\section*{Lateral silicide growth with a fast surface path}

A nickel pad lies on one end of a thin silicon film. On annealing, nickel enters the film, and a silicide spreads sideways from the pad edge. The silicide has length $L(t)$, and nickel reaches its far end by two parallel paths: through the volume of the silicide and along a thin layer at its surface. The result is
\begin{equation}
L^2=K_v(1+q)\,t ,
\label{eq:result}
\end{equation}
\begin{equation}
q_{\text{film}}=\frac{\delta D_s}{hD_v},\qquad
q_{\text{wire}}=\frac{2\delta D_s}{RD_v}.
\label{eq:q}
\end{equation}
The film has silicide thickness $h$ and one fast face. The wire has silicide radius $R$ and a fast surface all round. The fast layer has thickness $\delta$, and $D_v$ and $D_s$ are the nickel diffusivities in the volume and in the layer.

\subsection*{Model and conventions}

The coordinate $x$ runs from the pad edge, $x=0$, to the silicide/silicon front, $x=L$. Currents are positive towards the front. Both geometries are described by the cross-section $A$ of the silicide and the length $P$ of the fast part of its perimeter. The layer then has cross-section $P\delta$.

The premises common to both derivations are these.
\begin{itemize}
\item Nickel is the moving species. Silicon does not move along $x$, so any swelling changes the cross-section alone, and $A$ denotes its value after the reaction.
\item One silicide phase of fixed composition forms. It holds $N$ nickel atoms per unit volume, of which $c$ per unit volume are mobile. The mobile density $c$ is uniform and has the same value in the layer.
\item The pad is inexhaustible and holds the chemical potential of nickel at $\mu_0$ at $x=0$. Local equilibrium at the front fixes it at $\mu_L$. The drop $\Delta\mu=\mu_0-\mu_L>0$ is therefore constant in time, and no part of it is spent on an interface reaction.
\item The temperature $T$ is uniform, and the response to the driving force is linear. The mobilities are $D_v/(k_BT)$ and $D_s/(k_BT)$, which defines the two diffusivities.
\item The front is flat, and growth starts from $L(0)=0$.
\item The layer carries current, but its own mobile atoms are left out of the count of nickel consumed. Counting them would replace $NA$ by $NA+cP\delta$, a relative change of $(c/N)(P\delta/A)$.
\item For the wire, $\delta\ll R$.
\end{itemize}

The constant $K_v$ is the slope of $L^2$ against $t$ when the surface path is switched off. With this convention no factor 2 stands in \eqref{eq:result}. The derivations give
\begin{equation}
K_v=\frac{2cD_v\,\Delta\mu}{Nk_BT},\qquad
q=\frac{P\delta D_s}{AD_v}.
\label{eq:general}
\end{equation}

\subsection*{Derivation 1: local fluxes and a front balance}

This route takes the chemical potential to be uniform over each cross-section, $\mu=\mu(x,t)$. The driving force per atom, $-\partial\mu/\partial x$, is then the same in both paths. Density times mobility times force gives the flux densities
\begin{equation}
J_v=-\frac{cD_v}{k_BT}\frac{\partial\mu}{\partial x},\qquad
J_s=-\frac{cD_s}{k_BT}\frac{\partial\mu}{\partial x}.
\end{equation}
Each flux density is multiplied by the cross-section of its path. The total current is
\begin{equation}
I=AJ_v+P\delta J_s
=-\frac{c}{k_BT}\left(AD_v+P\delta D_s\right)\frac{\partial\mu}{\partial x}.
\label{eq:current}
\end{equation}

Between pad and front the nickel content per unit length does not change in time, because composition and mobile density are fixed. Conservation of atoms then makes $I$ independent of $x$. The bracket in \eqref{eq:current} does not depend on $x$ either, so $\mu$ falls linearly from $\mu_0$ to $\mu_L$. Integration from $0$ to $L$ gives
\begin{equation}
I=\frac{c}{k_BT}\left(AD_v+P\delta D_s\right)\frac{\Delta\mu}{L}.
\label{eq:I1}
\end{equation}

When the front advances by $dL$, the new silicide takes up $NA\,dL$ nickel atoms. The current supplies them:
\begin{equation}
NA\frac{dL}{dt}=I .
\label{eq:front}
\end{equation}
Insert \eqref{eq:I1}, divide by $NA$ and take $D_v$ out of the bracket:
\begin{equation}
L\frac{dL}{dt}
=\frac{cD_v\Delta\mu}{Nk_BT}\left(1+\frac{P\delta D_s}{AD_v}\right)
=\frac{K_v}{2}(1+q).
\label{eq:ode}
\end{equation}
The right-hand side is constant. Since $L\,dL/dt=\tfrac12\,d(L^2)/dt$, integration from $L(0)=0$ gives $L^2=K_v(1+q)t$.

It remains to insert the geometry. A film of width $w$ with one fast face has $A=wh$ and $P=w$, so $P/A=1/h$. A wire has $A=\pi R^2$ and $P=2\pi R$, so $P/A=2/R$. These ratios turn \eqref{eq:general} into \eqref{eq:q}. For the wire, the full ring between $R$ and $R+\delta$ has area $2\pi R\delta\,[1+\delta/(2R)]$, and $\delta\ll R$ removes the second term.

\subsection*{Derivation 2: free energy and least dissipation}

This route does not assume that the driving forces in the two paths are equal. It uses Onsager's variational principle: in an isothermal system with linear response and symmetric kinetic coefficients, the actual rates minimise
\begin{equation}
\mathcal R=\Phi+\frac{dG}{dt},
\end{equation}
where $\Phi$ is half the dissipated power, written as a quadratic form in the rates, and $G$ is the free energy. The minimum is taken over the rates at a fixed state, here at fixed $L$.

\paragraph{Free energy released.} Let the silicide contain $\nu$ silicon atoms per nickel atom and have free energy $g$ per nickel atom. Moving one nickel atom from the pad into new silicide changes $G$ by $g-\mu_0-\nu\mu_{\mathrm{Si}}$. Local equilibrium at the front means $\mu_L=g-\nu\mu_{\mathrm{Si}}$. The change is therefore $\mu_L-\mu_0=-\Delta\mu$. The free energy of the side faces is taken to be unchanged by the reaction. With $\dot L=dL/dt$ and $I=NA\dot L$ atoms transferred per unit time,
\begin{equation}
\frac{dG}{dt}=-\Delta\mu\,I .
\end{equation}

\paragraph{Power dissipated.} An atom that drifts at speed $u$ in a medium of diffusivity $D$ feels the drag $k_BTu/D$ and dissipates the power $k_BTu^2/D$. A path of cross-section $a$ that carries the current $i=cau$ holds $ca$ mobile atoms per unit length. It dissipates, per unit length,
\begin{equation}
ca\,\frac{k_BTu^2}{D}=\frac{k_BT\,i^2}{caD}.
\end{equation}
Let the layer carry the share $s(x)$ of the current and the volume the share $1-s(x)$. Exchange of atoms between the paths is taken to cost no dissipation. Half the total power is then
\begin{equation}
\Phi=\frac{k_BT\,I^2}{2cAD_v}\int_0^L\left[(1-s)^2+\frac{s^2}{q}\right]dx ,
\label{eq:phi}
\end{equation}
with $q=P\delta D_s/(AD_v)$ as a shorthand.

\paragraph{Minimum over the share.} The term $dG/dt$ does not contain $s$, so the bracket in \eqref{eq:phi} is minimised at each $x$ separately:
\begin{equation}
-2(1-s)+\frac{2s}{q}=0
\quad\Longrightarrow\quad
s=\frac{q}{1+q}.
\label{eq:share}
\end{equation}
The second derivative, $2+2/q$, is positive, so this is a minimum. The bracket there equals
\begin{equation}
\frac{1}{(1+q)^2}+\frac{q}{(1+q)^2}=\frac{1}{1+q}.
\end{equation}
The share does not depend on $x$. The drag per atom is $k_BT(1-s)I/(cAD_v)$ in the volume and $k_BTsI/(cP\delta D_s)$ in the layer. With \eqref{eq:share} the two are equal. Equal driving forces are thus a consequence of this route.

\paragraph{Minimum over the growth rate.} What remains is
\begin{equation}
\mathcal R=\frac{k_BT\,L\,I^2}{2cAD_v(1+q)}-\Delta\mu\,I .
\end{equation}
At fixed $L$ the current $I=NA\dot L$ is proportional to the growth rate. Setting $d\mathcal R/dI=0$ gives
\begin{equation}
NA\dot L=\frac{cAD_v(1+q)\Delta\mu}{k_BT\,L}
\quad\Longrightarrow\quad
\frac{d(L^2)}{dt}=\frac{2cD_v\Delta\mu}{Nk_BT}(1+q).
\end{equation}
The prefactor of $(1+q)$ is $K_v$, and with $L(0)=0$ this is \eqref{eq:result}. The film has $P/A=1/h$ and the wire has $P/A=2/R$ to leading order in $\delta/R$, which gives \eqref{eq:q}.

\subsection*{What each route assumes}

Both routes use the common premises listed at the start. They differ in what they add.

\begin{center}
\begin{tabular}{p{0.2\linewidth}p{0.34\linewidth}p{0.34\linewidth}}
\hline
 & Derivation 1 & Derivation 2\\
\hline
Starting point & flux law in each path & free energy and dissipated power\\
Added premise & $\mu$ uniform over each cross-section & Onsager's principle; exchange between paths without dissipation; side-face free energy unchanged\\
Equal driving forces & assumed & derived\\
Division of current & follows from the flux law & follows from the minimum over $s$\\
\hline
\end{tabular}
\end{center}

The premise of equal mobile densities enters both routes in the same place. If the layer has density $c_s$ and the volume has density $c$, the conductance of the layer is multiplied by $c_s/c$. The growth law keeps its form, with
\begin{equation}
q=\frac{P\delta\,c_sD_s}{A\,cD_v}.
\end{equation}
A growth experiment that yields $q$ therefore yields the product $\delta c_sD_s$ relative to $cD_v$, and not $D_s$ by itself.

\subsection*{Reading the result}

Define the length
\begin{equation}
\ell=\frac{\delta D_s}{D_v}.
\end{equation}
Then $q=\ell/h$ for the film and $q=2\ell/R$ for the wire. Four consequences follow.
\begin{itemize}
\item At $h=\ell$ the two paths of a film carry equal currents. The layer carries more than half of the current for $h<\ell$ and less than half for $h>\ell$.
\item A wire of radius $R=2h$ has the same $q$ as a film of thickness $h$ with one fast face. A film with two equal fast faces has $P=2w$ and hence $q=2\ell/h$.
\item For $q\gg1$ the film obeys $L^2\simeq K_v\ell t/h$. The product $K_v\ell$ does not contain $D_v$, and $L$ varies as $h^{-1/2}$.
\item A thinner film grows a longer silicide in a given time but consumes less nickel. The number of nickel atoms taken up per unit width is
\begin{equation}
NhL=N\sqrt{K_vt\,h(h+\ell)} ,
\end{equation}
which increases with $h$, while $L=\sqrt{K_vt(1+\ell/h)}$ decreases with $h$.
\end{itemize}

\subsection*{Worked example}

Take a model silicide at 700~K. The assumed parameters are $D_v=$ 1000~nm$^2$/s, $D_s=$ 100000~nm$^2$/s, $\delta=$ 0.5~nm, $c/N=$ 0.01 and $\Delta\mu=$ 0.2~eV. All lengths and rates below belong to this model.

Equation \eqref{eq:general} gives $K_v=$ 66.3~nm$^2$/s, and the crossover length is $\ell=$ 50~nm. After 600~s, a film with $h=$ 20~nm and a wire with $R=$ 20~nm have reached the following lengths.

\begin{center}
\begin{tabular}{lccc}
\hline
Geometry & $q$ & share of layer $q/(1+q)$ & $L$ (nm)\\
\hline
no fast path & 0 & 0 & 199\\
film, one fast face & 2.50 & 0.714 & 373\\
wire & 5 & 0.833 & 489\\
\hline
\end{tabular}
\end{center}

The fast face lengthens the silicide in the film by the factor $\sqrt{1+q}=$ 1.87. Two simplifications can be checked with the same parameters. The mobile atoms left out of the front balance of the film amount to a fraction 2.50 × 10⁻⁴ of the nickel counted. For the wire, the dropped ring term is $\delta/(2R)=$ 0.0125.

The curves for the surface path alone and the volume path alone cross at $h=\ell=$ 50~nm. Plotted is the silicide length $L$ against $h$ for a film with one fast face after 600~s at 700~K, with the assumed parameters of this example held fixed. The curve for both paths approaches the surface-path curve in thin films and the volume-path curve in thick ones.

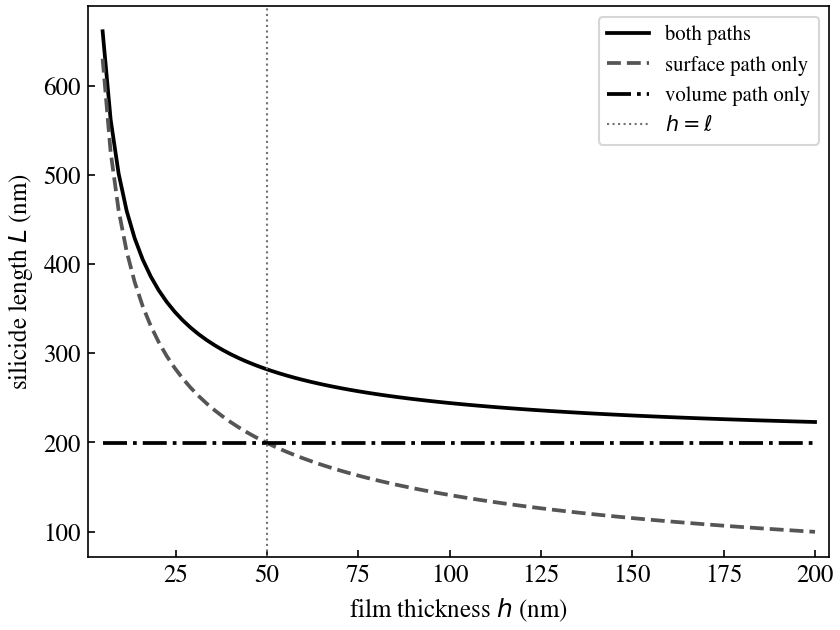

\subsection*{Exercises}

\paragraph{1. Separating the two paths.} Two films with one fast face each are annealed for 600~s at the same temperature. The made-up readings are $L_1=$ 490~nm at $h_1=$ 10~nm and $L_2=$ 300~nm at $h_2=$ 40~nm. Find $K_v$ and $\ell$, taking both to be the same in the two films.

\emph{Solution.} Write $G=L^2/t$. Equation \eqref{eq:result} becomes $hG=K_v(h+\ell)$, a straight line in $h$. Its slope and intercept give
\begin{equation}
K_v=\frac{h_2G_2-h_1G_1}{h_2-h_1},\qquad
\ell=\frac{h_1G_1}{K_v}-h_1 .
\end{equation}
The readings yield $K_v=$ 66.6~nm$^2$/s and $\ell=$ 50.1~nm.

\paragraph{2. A second anneal.} A silicide already has length $L_0$ when an anneal begins. How long does it take to double its length?

\emph{Solution.} Integrating \eqref{eq:ode} from $L_0$ gives $L^2-L_0^2=K_v(1+q)t$. With $L=2L_0$ the time is $t=3L_0^2/[K_v(1+q)]$, three times what growth from zero to $L_0$ takes under the same conditions.